# Strained band edges and offsets in model-solid theory

A thin crystalline layer grows on a thick (001) substrate and takes over its in-plane lattice constant. The seven problems below find the layer's band edges, compare them with the substrate's, and read off the alignment type. Stop at each **Predict** and commit to an answer before reading on.

**Conventions.** Energies are electron energies and increase upwards. Tensile strain is positive. The growth direction is $z$, with $\varepsilon_{zz}=\varepsilon_\perp$, $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon_\parallel$ and no shear, so $\mathrm{Tr}\,\varepsilon=\varepsilon_\perp+2\varepsilon_\parallel$. Subscripts L and S mean layer and substrate. The substrate is unstrained. Strain enters the energies to first order, before any matrix is diagonalised.

**The model-solid premise.** Each bulk solid has an average valence energy $E_{av}$ at Γ, the mean over its six uppermost valence states, spin included. The model places $E_{av}$ of both solids on one common energy scale and adds no further interface dipole. Band edges of different solids may then be subtracted directly.

## Problem 1. The strain in the layer

The relaxed cubic layer has lattice constant $a_L=(1+m)a_S$. Find $\varepsilon_\parallel$ and $\varepsilon_\perp$ when the top surface is free.

**Predict.** For $m>0$, does the layer become taller or shorter along $z$? Assume $C_{11},C_{12}>0$.

**Solution.** The in-plane lattice constant changes from $a_L$ to $a_S$, so

$$\varepsilon_\parallel=\frac{a_S}{a_L}-1=-\frac{m}{1+m}.$$

The elastic energy density for this strain is

$$U=\tfrac12C_{11}(2\varepsilon_\parallel^2+\varepsilon_\perp^2)+C_{12}(\varepsilon_\parallel^2+2\varepsilon_\parallel\varepsilon_\perp).$$

A free surface carries no normal stress, which means $\partial U/\partial\varepsilon_\perp=C_{11}\varepsilon_\perp+2C_{12}\varepsilon_\parallel=0$. Therefore

$$\varepsilon_\perp=-\frac{2C_{12}}{C_{11}}\,\varepsilon_\parallel.$$

For $m>0$ the layer is compressed in the plane and becomes taller.

## Problem 2. What strain does to the valence orbitals

Leave out spin-orbit coupling for now. The three valence states $X,Y,Z$ at Γ transform like $x,y,z$. Write their strain energies with as few constants as symmetry allows.

**Predict.** How many constants are needed for a biaxial strain on (001)?

**Solution.** The strained crystal keeps its twofold rotations about $x$, $y$ and $z$. Each reverses the signs of two orbitals, and together they forbid every coupling between different orbitals. A fourfold operation about $z$ exchanges $X$ and $Y$ up to sign, so these two have equal energies.

The mean of the three energies is a scalar. In a cubic crystal, its part linear in strain must be proportional to $\mathrm{Tr}\,\varepsilon$:

$$E_{av}=E_{av}^0+a_v\,\mathrm{Tr}\,\varepsilon .$$

The remaining part has zero mean. It vanishes for $\varepsilon_\perp=\varepsilon_\parallel$, because cubic symmetry is then intact, so it is proportional to $\varepsilon_\perp-\varepsilon_\parallel$. Writing

$$\delta=2b(\varepsilon_\perp-\varepsilon_\parallel)$$

defines the constant $b$ and gives the energies relative to $E_{av}$:

$$X,Y:\;-\frac{\delta}{2},\qquad Z:\;+\delta .$$

Two constants suffice: $a_v$ moves the centre and $b$ splits the levels.

## Problem 3. Adding spin-orbit coupling

Add $H_{so}=(\Delta/3)\,\mathbf L\cdot\boldsymbol\sigma$, where $\mathbf L$ are the angular-momentum matrices for $l=1$ in units of $\hbar$, $\boldsymbol\sigma$ are the Pauli matrices, and $\Delta>0$ does not depend on strain. Find all levels.

**Predict.** One pair of states is left unmixed by the two perturbations. Which one?

**Solution.** Without strain, $\mathbf L\cdot\boldsymbol\sigma$ equals $1$ for $j=3/2$ and $-2$ for $j=1/2$. The levels are $\Delta/3$ (four states) and $-2\Delta/3$ (two states). Their separation is $\Delta$ and their weighted mean is zero, so $E_{av}$ keeps its meaning.

With strain, $m_j$ is still a good quantum number, because the strain energy depends only on $L_z^2$: it is $-\delta/2$ for $m_l=\pm1$ and $\delta$ for $m_l=0$. The state $|m_l=1,\uparrow\rangle$ is alone in having $m_j=3/2$. It and its partner with $m_j=-3/2$ are the unmixed pair, the heavy holes:

$$E_{hh}=E_{av}+\frac{\Delta}{3}-\frac{\delta}{2}.$$

For $m_j=1/2$ the basis $|1,\downarrow\rangle,\;|0,\uparrow\rangle$ gives

$$\begin{pmatrix}-\frac{\Delta}{3}-\frac{\delta}{2}&\frac{\sqrt2\,\Delta}{3}\\[2pt]\frac{\sqrt2\,\Delta}{3}&\delta\end{pmatrix}.$$

Half the trace is $-\Delta/6+\delta/4$. The squared separation of the eigenvalues is

$$\left(\frac{\Delta}{3}+\frac{3\delta}{2}\right)^2+\frac{8\Delta^2}{9}=\Delta^2+\Delta\delta+\frac94\delta^2 .$$

The light-hole (upper sign) and split-off (lower sign) levels are therefore

$$E_{lh,so}=E_{av}-\frac{\Delta}{6}+\frac{\delta}{4}\pm\frac12\sqrt{\Delta^2+\Delta\delta+\frac94\delta^2}.$$

The block with $m_j=-1/2$ has the same eigenvalues.

## Problem 4. Which hole is on top?

Find the sign of $E_{hh}-E_{lh}$ for any nonzero $\delta$.

**Predict.** Expand both levels to first order in $\delta$. What splitting do you expect?

**Solution.** To first order, $E_{lh}-E_{av}=\Delta/3+\delta/2$, so the splitting $E_{hh}-E_{lh}$ starts as $-\delta$. For the general case, call the square root $S$ and write

$$E_{hh}-E_{lh}=\frac12\left[\left(\Delta-\frac{3\delta}{2}\right)-S\right],\qquad \left(\Delta-\frac{3\delta}{2}\right)^2-S^2=-4\Delta\delta .$$

If $\delta<0$, the round bracket is positive and larger than $S$, so the heavy hole is on top. If $\delta>0$, the magnitude of the bracket is smaller than $S$, so the light hole is on top. The valence edge $E_v$ is the higher of the two.

How do the three valence levels move as strain competes with spin-orbit coupling? The plot shows their energies relative to $E_{av}$ against $\delta$, both in units of $\Delta$, together with the first-order line for the light hole. The heavy and light holes cross only at $\delta=0$, and on either side the light-hole level bends upwards from its first-order line, so for $\delta<0$ the two holes lie closer together than $-\delta$.

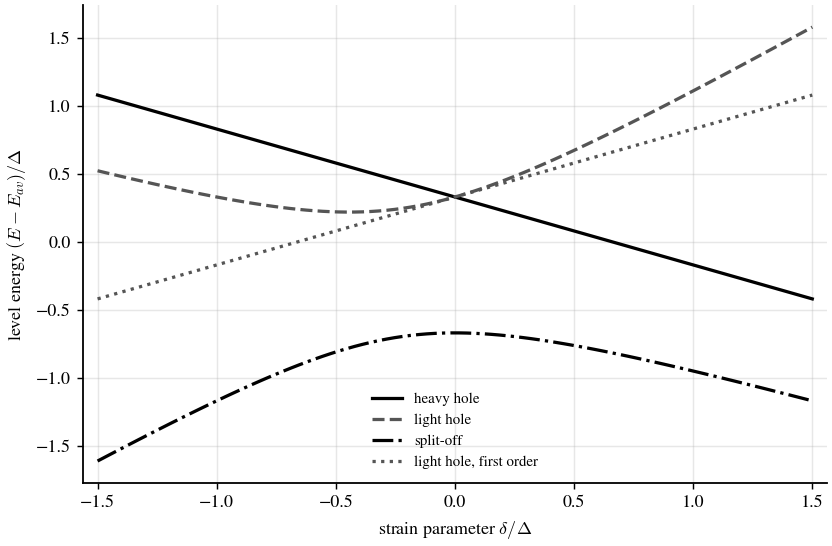

## Problem 5. The conduction valleys

Model the conduction edge as six equivalent valleys on the cubic axes. A valley along the unit vector $\mathbf n$ shifts by $\Xi_d\,\mathrm{Tr}\,\varepsilon+\Xi_u\,\mathbf n\cdot\varepsilon\cdot\mathbf n$, measured on the common energy scale. Separate the mean shift from the splitting.

**Predict.** Two valleys lie along $z$ and four lie in the plane. If the pair rises by some amount above the mean, how far do the four fall?

**Solution.** Averaging $\mathbf n\cdot\varepsilon\cdot\mathbf n$ over the six valleys gives $\mathrm{Tr}\,\varepsilon/3$. The mean shift is thus $a_c\,\mathrm{Tr}\,\varepsilon$ with $a_c=\Xi_d+\Xi_u/3$. What remains is

$$V_{z}=+\frac23\Xi_u(\varepsilon_\perp-\varepsilon_\parallel),\qquad V_{xy}=-\frac13\Xi_u(\varepsilon_\perp-\varepsilon_\parallel).$$

The four fall by half the rise of the two.

Before strain, the conduction edge lies a gap $E_g$ above the valence edge $E_{av}^0+\Delta/3$. Hence

$$E_c=E_{av}^0+\frac{\Delta}{3}+E_g+a_c\,\mathrm{Tr}\,\varepsilon+V,$$

where $V$ is the lower of $V_z$ and $V_{xy}$. The *unstrained* average $E_{av}^0$ appears here. Inserting the strained $E_{av}$ would add $a_v\,\mathrm{Tr}\,\varepsilon$ to a shift that $a_c$ already describes in full.

## Problem 6. From edges to alignment type

Define $\Delta E_v=E_{v,L}-E_{v,S}$ and $\Delta E_c=E_{c,L}-E_{c,S}$. How do the two signs reveal the alignment?

**Predict.** Which signs confine both electrons and holes to the layer?

**Solution.** Electrons seek the lower $E_c$ and holes the higher $E_v$. Both edges favour the layer if $\Delta E_c<0$ and $\Delta E_v>0$. The layer's gap then lies inside the substrate's gap, which is type I. With both signs reversed, the alignment is again type I, but the substrate has the inner gap.

If the offsets have equal signs, the edges are staggered. This is type II as long as the two gaps overlap in energy, and a broken gap if they do not.

Let $D=E_{av,L}^0-E_{av,S}^0$. Raising $D$ shifts both offsets by the same amount and leaves both gaps unchanged.

## Problem 7. Si$_{0.7}$Ge$_{0.3}$ on Si

Find the edges, offsets and alignment type at 300 K.

**Data.** For the silicon substrate, compiled values are $E_g=1.12$ eV (Wing 2021) and $\Delta=0.044$ eV (Ioffe Institute NSM archive), both at 300 K. The layer is a model alloy. It is assumed to share silicon's elastic constants, with compiled values $C_{11}=165.64$ GPa and $C_{12}=63.94$ GPa (Oses 2018, temperature not stated). Its other parameters are assumed as well:

| Assumed layer parameter | Value |
|---|---|
| mismatch $m$ | 1.2 % |
| average-energy step $D$ | 0.2 eV |
| spin-orbit splitting $\Delta$ | 0.12 eV |
| unstrained gap $E_g$ | 1.0 eV |
| $a_v$ | 2.0 eV |
| $a_c$ | 3.5 eV |
| $b$ | −2.2 eV |
| $\Xi_u$ | 9.0 eV |

Both conduction edges follow the six-valley model of Problem 5.

**Predict.** The layer is compressed in the plane, and $b<0$. Which hole is on top, and which valleys are lowest?

**Solution.** *Strain.* Problem 1 gives $\varepsilon_\parallel=-1.19$ % and $\varepsilon_\perp=0.915$ %, so $\mathrm{Tr}\,\varepsilon=-1.46$ %.

*Valence edge.* The splitting parameter is $\delta=-92.5$ meV. It is negative, so the heavy hole is on top. With the zero of energy at $E_{av,S}$, the layer's levels are

- $E_{hh}=0.257$ eV
- $E_{lh}=0.203$ eV
- $E_{so}=0.053$ eV

The heavy and light holes are 54.3 meV apart, whereas the first-order estimate $-\delta$ would give 92.5 meV. The full square root is needed here.

*Conduction edge.* Since $\varepsilon_\perp>\varepsilon_\parallel$ and $\Xi_u>0$, the four in-plane valleys are lowest:

- in-plane valleys: 1.126 eV
- valleys along $z$: 1.315 eV

*Offsets.* The substrate edges are $E_{v,S}=\Delta_S/3=0.015$ eV and $E_{c,S}=E_{v,S}+E_{g,S}=1.135$ eV. Subtracting them gives

$$\Delta E_v=242\ \text{meV},\qquad \Delta E_c=−8.67\ \text{meV}.$$

The signs are opposite, and both edges favour the layer. The model heterostructure is **type I**, and the strained layer has a gap of 0.869 eV.

**Predict.** Would the type survive if you forgot the valley splitting? Would it survive a slightly larger $D$?

**Solution.** Without $V_{xy}$ the conduction offset would be 54.4 meV. Its sign changes, and the model would wrongly appear to be type II. The valley term decides the type here.

The offset $\Delta E_c$ also reaches zero when $D$ rises from 200 meV to 209 meV, an increase of 8.67 meV. Just above that value both offsets are positive and the alignment is type II. The type I result therefore belongs to the assumed parameter set. To settle the type of an actual layer in this model, the sum of all terms in $\Delta E_c$ must be known to better than its distance from zero.